Student: Why should a four-atom donor form at a rate ∝ [Oᵢ]⁴ yet saturate at a level ∝ [Oᵢ]³?

Lecturer: Take the Kaiser–Frisch–Reiss chain with isothermal mass-action kinetics. Clusters capture single interstitial oxygen atoms, of concentration c, initially c₀ = [Oᵢ]. O₄, of concentration N, is the donor; O₅ is inactive and ends the chain; neither dissociates. Dimers stay in equilibrium, with concentration ∝ c², so the trimer concentration n and N obey

dn/dt = bKc³ − (b + k₃c)n,
dN/dt = k₃cn − k₄cN.

Here b is the trimer dissociation rate, K the trimer equilibrium constant (cm⁶), and k₃, k₄ are capture coefficients (cm³/s). Initially n = N = 0.

Student: Don't dimensions settle the exponents?

Lecturer: No. They leave N/c₀ a function of four groups: τ = k₄c₀t, δ = k₃c₀/b, ε = k₃Kc₀²/k₄ and k₃/k₄. Now hold c = c₀ and impose quasi-equilibrium, n = Kc³. Then N = Nₛ(1 − e^(−τ)), with initial rate and saturation level

R = k₃Kc₀⁴, Nₛ = k₃Kc₀³/k₄ = εc₀.

Creation goes as c₀⁴ and loss per donor as c₀, hence the cube. For small τ, N ≈ Rt(1 − τ/2); for large τ, the deficit from Nₛ decays exponentially. The asymptotes cross at τ = 1.

Student: But you start without trimers, and capture drains them.

Lecturer: At fixed c, with λ = b(1 + δ),

n = Kc₀³(1 − e^(−λt))/(1 + δ).

So N starts as bRt²/2, and "initial rate" refers to the window 1/λ ≪ t ≪ 1/(k₄c₀). The drain multiplies the steady creation rate and the plateau by 1/(1 + δ), lowering both logarithmic slopes against c₀ by δ/(1 + δ). That factor is about 1 − δ for small δ, and (1 − 1/δ)/δ for large δ, where the powers become 3 and 2. The crossover is δ = 1.

Student: And the oxygen runs out.

Lecturer: Restore quasi-equilibrium and assume dimers and trimers hold too little oxygen to count. Each O₄ takes four atoms, each O₅ one more. With x = c/c₀, y = N/Nₛ and s = ∫x dτ from the start,

dx/ds = −ε(4x³ + y), dy/ds = x³ − y.

To first order in ε,

x = 1 − ε(5s − 1 + e^(−s)),
y = 1 − e^(−s) − 3ε[5s − 6 + (s + 6)e^(−s)].

The plateau becomes a peak at e^(−s) ≈ 15ε, of height

Nₘ ≈ Nₛ(1 − 3ε[5 ln(1/(15ε)) − 1]).

Student: For large ε your Nₛ exceeds the oxygen supply!

Lecturer: That regime needs k₃ ≫ k₄, since Kc₀² must stay small. Nearly all oxygen enters O₄, so εy ≈ 1/4, and the peak, y = x³, lies at xₘ ≈ (4ε)^(−1/3). The O₅ concentration pc₀ obeys dp/ds = εy, so dp/dx ≈ −1/(1 + 16εx³). Integrating down to xₘ gives p ≈ Jxₘ, where J = ∫₁^∞ du/(1 + 4u³) = 0.114. The balance x + 4εy + 5p = 1 yields

Nₘ ≈ (c₀/4)[1 − (1 + 5J)xₘ].

The cube becomes a first power; the asymptotes εc₀ and c₀/4 cross at ε = 1/4.

Student: Where does Czochralski silicon with 10¹⁸ cm⁻³ oxygen at 450 °C fall?

Lecturer: Assume, as model parameters for that temperature, K = 10⁻⁴⁰ cm⁶, b = 0.01 s⁻¹, k₃ = 10⁻²² cm³/s and k₄ = 5 × 10⁻²⁴ cm³/s. The model gives R = 1.0 × 10¹⁰ cm⁻³ s⁻¹ and Nₛ = 2.0 × 10¹⁵ cm⁻³, with the linear window between 99 s and 2.0 × 10⁵ s.

With δ = 0.010 and ε = 0.0020, the drain lowers both by 0.99%, and depletion, taken separately to first order, lowers the peak by 9.9%. The crossover ε = 1/4 lies at c₀ = 1.1 × 10¹⁹ cm⁻³. The given concentration is below it and has δ < 1, so it falls on the fourth-power and third-power side.

Compare the growth of N at c₀ = 10¹⁸ cm⁻³ with that at half and twice as much oxygen, each with c held fixed and the same K, b, k₃ and k₄. Doubling the oxygen raises N by about 2⁴ in the linear window, marked for c₀, but raises the plateau by only about 2³, because saturation comes in half the time. The quasi-equilibrium curve for c₀ lies too high at first, while the trimers build up and N grows as t², and nearly coincides with the full one for t ≫ 1/λ.

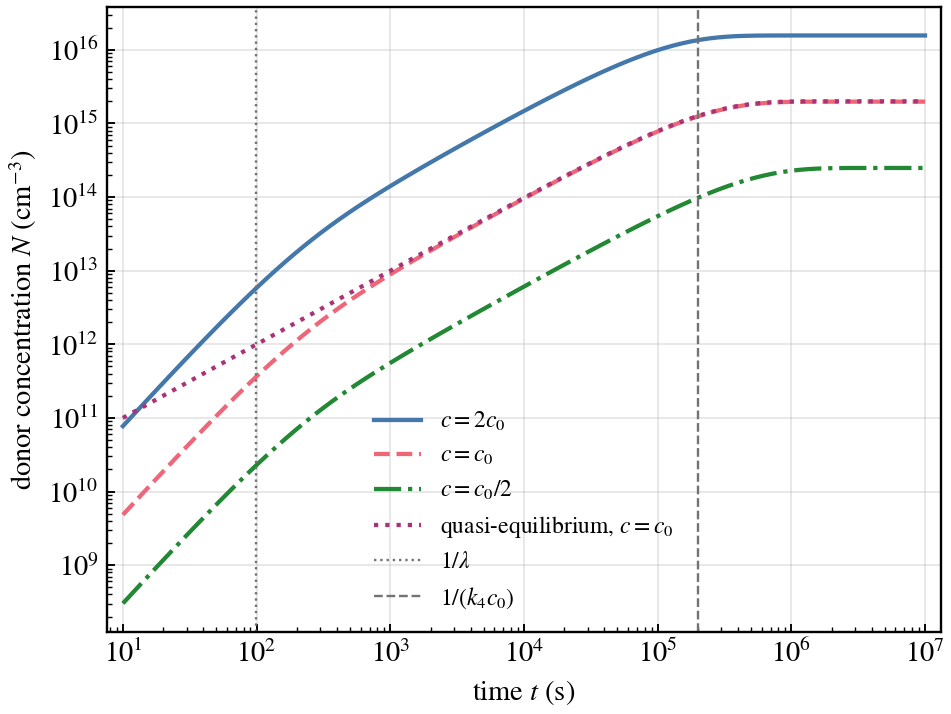

